Dear colleague,

When a flash drive reclaims its blocks strictly in the order in which they were written, and the host overwrites pages at random, the extra writing caused by garbage collection depends on one ratio, the physical capacity divided by the user capacity. Here is the full argument, with the premises listed first.

Let the drive have $T$ physical page slots, grouped into blocks, and let the host address $U$ logical pages. The capacity ratio is
\begin{equation}
a=\frac{T}{U}>1 .
\end{equation}
The write amplification $A$ is the long-run number of page programs divided by the number of page writes requested by the host. A program stores either a page that the host has just sent or a page that garbage collection has moved. I call the second kind a relocation.

The premises are these.

\begin{enumerate}
\item Every logical page holds data, and no page is ever declared unused. Each logical page therefore has one valid physical copy. A host write creates a new valid copy and makes the old one invalid.
\item Each host write addresses one of the $U$ logical pages with equal probability $1/U$, independently of everything that happened before. Every host write costs one program.
\item The blocks form a ring. New data, from the host or from relocation, are programmed into the slots in ring order. The block reclaimed next is the one written longest ago. Its valid pages are programmed again at the write position, and the block is then erased.
\item The slots that are erased, or that belong to a block being reclaimed, number at most $r$ at any time, where $r$ stays fixed as the drive grows.
\item The drive is large, $U\to\infty$ at fixed $a$, and it is in a steady state. During one revolution of the ring, that is, during $T$ successive programs, the host makes $H$ writes, and $H/U$ converges in probability to a constant $h$. The host writes are spread evenly over the revolution: a fraction $s$ of a revolution contains $shU$ of them, to leading order in $U$.
\end{enumerate}

The constant $h$ is the amount of host data accepted per revolution, measured in user capacities. Since a revolution contains $T$ programs and $hU$ host writes, the definition of $A$ gives
\begin{equation}
A=\frac{T}{hU}=\frac{a}{h}.
\label{eq:Ah}
\end{equation}
The task is to find $h$.

\medskip

Follow one slot from the moment it is programmed until its block is reclaimed. Because the slots are used in ring order, $T$ programs separate two successive uses of the same slot. Reclamation comes earlier than the second use by at most $r$ programs. Since $r/T\to0$, the number $H'$ of host writes between programming and reclamation also obeys $H'/U\to h$.

The page in the slot is still valid at reclamation if none of these $H'$ host writes has addressed it. For a fixed number $m$ of host writes, premise 2 gives the probability of no hit as
\begin{equation}
\left(1-\frac1U\right)^{m}.
\label{eq:nohit}
\end{equation}
The number $H'$ is itself random, and it may depend on which pages were hit, so I do not simply insert it for $m$. Take a small $\delta>0$ and let $m_\pm$ be the integer parts of $(h\pm\delta)U$. A page that escapes the first $m_+$ host writes is valid at reclamation unless $H'>m_+$. A page that is valid at reclamation has escaped the first $m_-$ host writes unless $H'<m_-$. Writing $p_U$ for the probability of being valid at reclamation, we have
\begin{equation}
\left(1-\frac1U\right)^{m_+}-\Pr(H'>m_+)\;\le\; p_U\;\le\;\left(1-\frac1U\right)^{m_-}+\Pr(H'<m_-).
\end{equation}
The two probabilities $\Pr(\cdot)$ vanish as $U\to\infty$, by premise 5. The powers tend to $e^{-(h+\delta)}$ and $e^{-(h-\delta)}$, because $U\ln(1-1/U)\to-1$. Since $\delta$ can be taken as small as we like, $p_U$ tends to
\begin{equation}
p=e^{-h}.
\label{eq:p}
\end{equation}

The same $p$ applies whether the slot was filled by the host or by a relocation. The addresses of future host writes are independent of the past, so a page that has already survived several revolutions is hit in the next one with the same probability as a page that has just arrived.

\medskip

Now count the programs of one revolution. There are $T$ of them, $H$ from the host and $R$ from relocation:
\begin{equation}
T=H+R .
\label{eq:balance}
\end{equation}
In the same revolution $T$ slots are reclaimed, up to a difference bounded by a multiple of $r$, and each of them yields a relocation with probability tending to $p$. Hence the mean of $R/T$ tends to $p$. The ratio $H/T$ lies between 0 and 1 and converges in probability to $h/a$, so its mean tends to $h/a$ as well. Dividing \eqref{eq:balance} by $T$ and taking means, we obtain
\begin{equation}
\frac{h}{a}=1-e^{-h}.
\label{eq:h}
\end{equation}
With \eqref{eq:Ah} this can be written as an equation for $A$ itself,
\begin{equation}
A=\frac{1}{1-e^{-a/A}} .
\label{eq:Aself}
\end{equation}

There is a second route to the same relation, through the life of a single piece of data. A page version sent by the host is programmed once on arrival. It is programmed a second time if it survives one revolution, which has probability $p$, a third time if it survives two, which has probability $p^2$, and so on. The mean number of programs per host write is
\begin{equation}
A=1+p+p^2+\cdots=\frac1{1-p},
\label{eq:geom}
\end{equation}
which is \eqref{eq:Aself} once $p=e^{-a/A}$ is inserted.

\medskip

Equation \eqref{eq:h} has the root $h=0$ for every $a$, so we must show that the drive does not sit there. At the start of a revolution at most $U$ slots hold valid pages, because each logical page has one valid copy. A slot that was programmed before the start and is found valid when reclaimed was already valid at the start. Slots both programmed and reclaimed within the same revolution number at most a multiple of $r$. Therefore $R$ exceeds $U$ by no more than a multiple of $r$, and \eqref{eq:balance} gives, after division by $U$ and in the limit of a large drive,
\begin{equation}
h\ge a-1>0 .
\label{eq:bound}
\end{equation}
The root $h=0$ is excluded because the drive has spare space.

There is one positive root. To see this, define
\begin{equation}
g(h)=a\left(1-e^{-h}\right)-h .
\end{equation}
Then $g(0)=0$, the initial slope is $g'(0)=a-1>0$, and $g''(h)=-a\,e^{-h}<0$. The function first rises from zero. Being strictly concave and tending to $-\infty$ at large $h$, it returns to zero once and stays negative afterwards. That crossing is the value of $h$ we need.

\medskip

To solve for it in closed form, put $w=h-a$. Equation \eqref{eq:h} reads $h-a=-a\,e^{-h}$, or
\begin{equation}
w=-a\,e^{-a}e^{-w}.
\end{equation}
Multiplying by $e^{w}$ gives
\begin{equation}
w\,e^{w}=-a\,e^{-a}.
\label{eq:lambert}
\end{equation}
The Lambert function is defined as the inverse of $w\mapsto w\,e^{w}$. This map has its minimum $-1/e$ at $w=-1$; it decreases for $w<-1$ and increases for $w>-1$. The principal branch $W_0$ is the inverse on the side $w\ge-1$.

For $a>1$ the right-hand side of \eqref{eq:lambert} lies between $-1/e$ and $0$, so there are two real solutions, one on each side of $-1$. The solution below $-1$ can be read off: it is $w=-a$, and it corresponds to the excluded root $h=0$. The other solution lies between $-1$ and $0$ and is $w=W_0(-a\,e^{-a})$. Hence
\begin{equation}
h=a+W_0\!\left(-a\,e^{-a}\right),
\label{eq:hsol}
\end{equation}
and, from \eqref{eq:Ah},
\begin{equation}
\boxed{\;A=\frac{a}{a+W_0\!\left(-a\,e^{-a}\right)}\;}
\label{eq:main}
\end{equation}
This is the write amplification under the five premises. The number of pages per block has dropped out, since it enters through $r/T$, which tends to zero.

\medskip

A count of valid pages offers a consistency check on \eqref{eq:main}. Look at the whole ring at one instant. A slot programmed $s$ programs ago has since seen $s/A$ host writes, to leading order, by premise 5. It is therefore valid with probability $e^{-s/(AU)}$. Summing over all ages from $0$ to $T$, and replacing the sum by an integral for large $U$, we find the number of valid slots
\begin{equation}
\int_0^{T}e^{-s/(AU)}\,ds=AU\left(1-e^{-a/A}\right)=U ,
\label{eq:count}
\end{equation}
where the last step uses \eqref{eq:Aself}. The count returns the number of logical pages, as premise 1 demands.

\medskip

For the dependence on spare space it is convenient to use $h$ as a parameter. From \eqref{eq:h} and \eqref{eq:Ah},
\begin{equation}
a=\frac{h}{1-e^{-h}},\qquad A=\frac1{1-e^{-h}} .
\label{eq:param}
\end{equation}
The derivative of the first expression is
\begin{equation}
\frac{da}{dh}=\frac{e^{-h}\left(e^{h}-1-h\right)}{\left(1-e^{-h}\right)^2}>0 ,
\end{equation}
because $e^{h}>1+h$ for $h>0$. So $h$ grows with $a$, while $A$ falls as $h$ grows. More spare space lowers the write amplification, and $A\to1$ as $a\to\infty$.

In the opposite limit, $a\to1$, the parameter $h$ tends to zero. Expanding \eqref{eq:param} for small $h$ gives
\begin{equation}
a-1=\frac h2+\frac{h^2}{12}+O(h^4),\qquad
A=\frac1h+\frac12+O(h).
\end{equation}
Write $\varepsilon=a-1$ for the spare capacity in units of the user capacity. Inverting the first series to second order,
\begin{equation}
h=2\varepsilon-\frac23\,\varepsilon^2+O(\varepsilon^3),
\qquad
\frac1h=\frac1{2\varepsilon}+\frac16+O(\varepsilon).
\end{equation}
Inserting this into the series for $A$, we get
\begin{equation}
A=\frac{1}{2(a-1)}+\frac23+O(a-1).
\label{eq:small}
\end{equation}
The leading term is $1/[2(a-1)]$, in the sense that $2(a-1)A\to1$ as $a\to1$.

The factor 2 has a simple origin. Around the ring, the probability that a slot is valid falls from 1 for the newest slots to $e^{-h}$ for the oldest. For small $h$ this fall is linear, so the invalid share of the oldest block, $h$, is twice the average invalid share, $h/2$. The average invalid share is fixed by the capacities at $1-1/a$, which is $\varepsilon$ to first order. The oldest block thus offers twice the average amount of reclaimable space.

You can compare this with a rule that ignores age and picks the block to be reclaimed uniformly at random among the written blocks. The expected valid share of such a block is the average over the drive, $1/a$, and the program balance gives
\begin{equation}
A_{\mathrm{random}}=\frac{1}{1-1/a}=\frac{a}{a-1}.
\label{eq:random}
\end{equation}
By \eqref{eq:bound} and \eqref{eq:Ah}, first-in-first-out order never does worse than this under the stated premises. As $a\to1$ it needs half as many programs per host write.

First-in-first-out order gives a lower write amplification than random block choice at every capacity ratio in the figure, which shows \eqref{eq:main} and \eqref{eq:random} against $a$ on a logarithmic vertical scale. The leading small-spare term $1/[2(a-1)]$ is drawn as well: it approaches the first-in-first-out curve towards $a=1$, but with more spare space it falls too low and finally drops below the limit $A=1$.

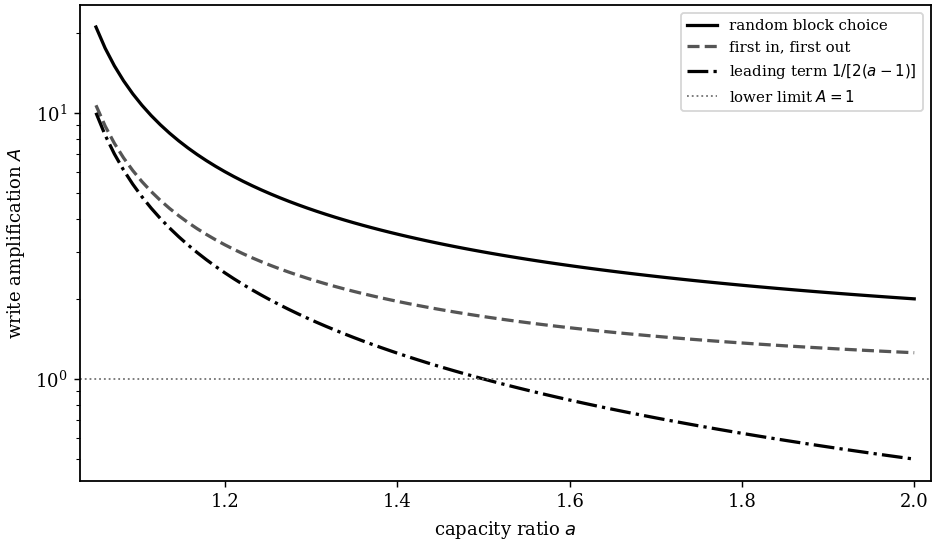

\medskip

Now take a write-intensive drive with $a=1.6$, so that the spare capacity is 0.600 of the user capacity. The steps are
\begin{align}
W_0\!\left(-a\,e^{-a}\right)&=-0.5728,\\
h=a+W_0\!\left(-a\,e^{-a}\right)&=1.027,\\
p=e^{-h}&=0.3580,\\
A=\frac ah&=1.558.
\end{align}
Each host write therefore causes on average 0.558 relocations. A block that comes up for reclamation still has a fraction 0.358 of its pages valid, whereas the average over the drive is $1/a=0.625$. Random block choice, equation \eqref{eq:random}, would give a write amplification of 2.67.

The leading small-spare term $1/[2(a-1)]$ equals 0.833 here. This is below 1, which is impossible in this model, since by premise 2 every host write costs one program. At this capacity ratio you should use \eqref{eq:main}.

The result translates directly into endurance. Each revolution erases every block once and accepts $h$ user capacities of host data. For a model drive whose blocks have an assumed limit of 3000 erase cycles, the host can write $h$ times that number, or 3080 user capacities, before the limit is reached. Without relocations the figure would be $a$ times the cycle limit, or 4800 user capacities; the ratio of the two is $A$.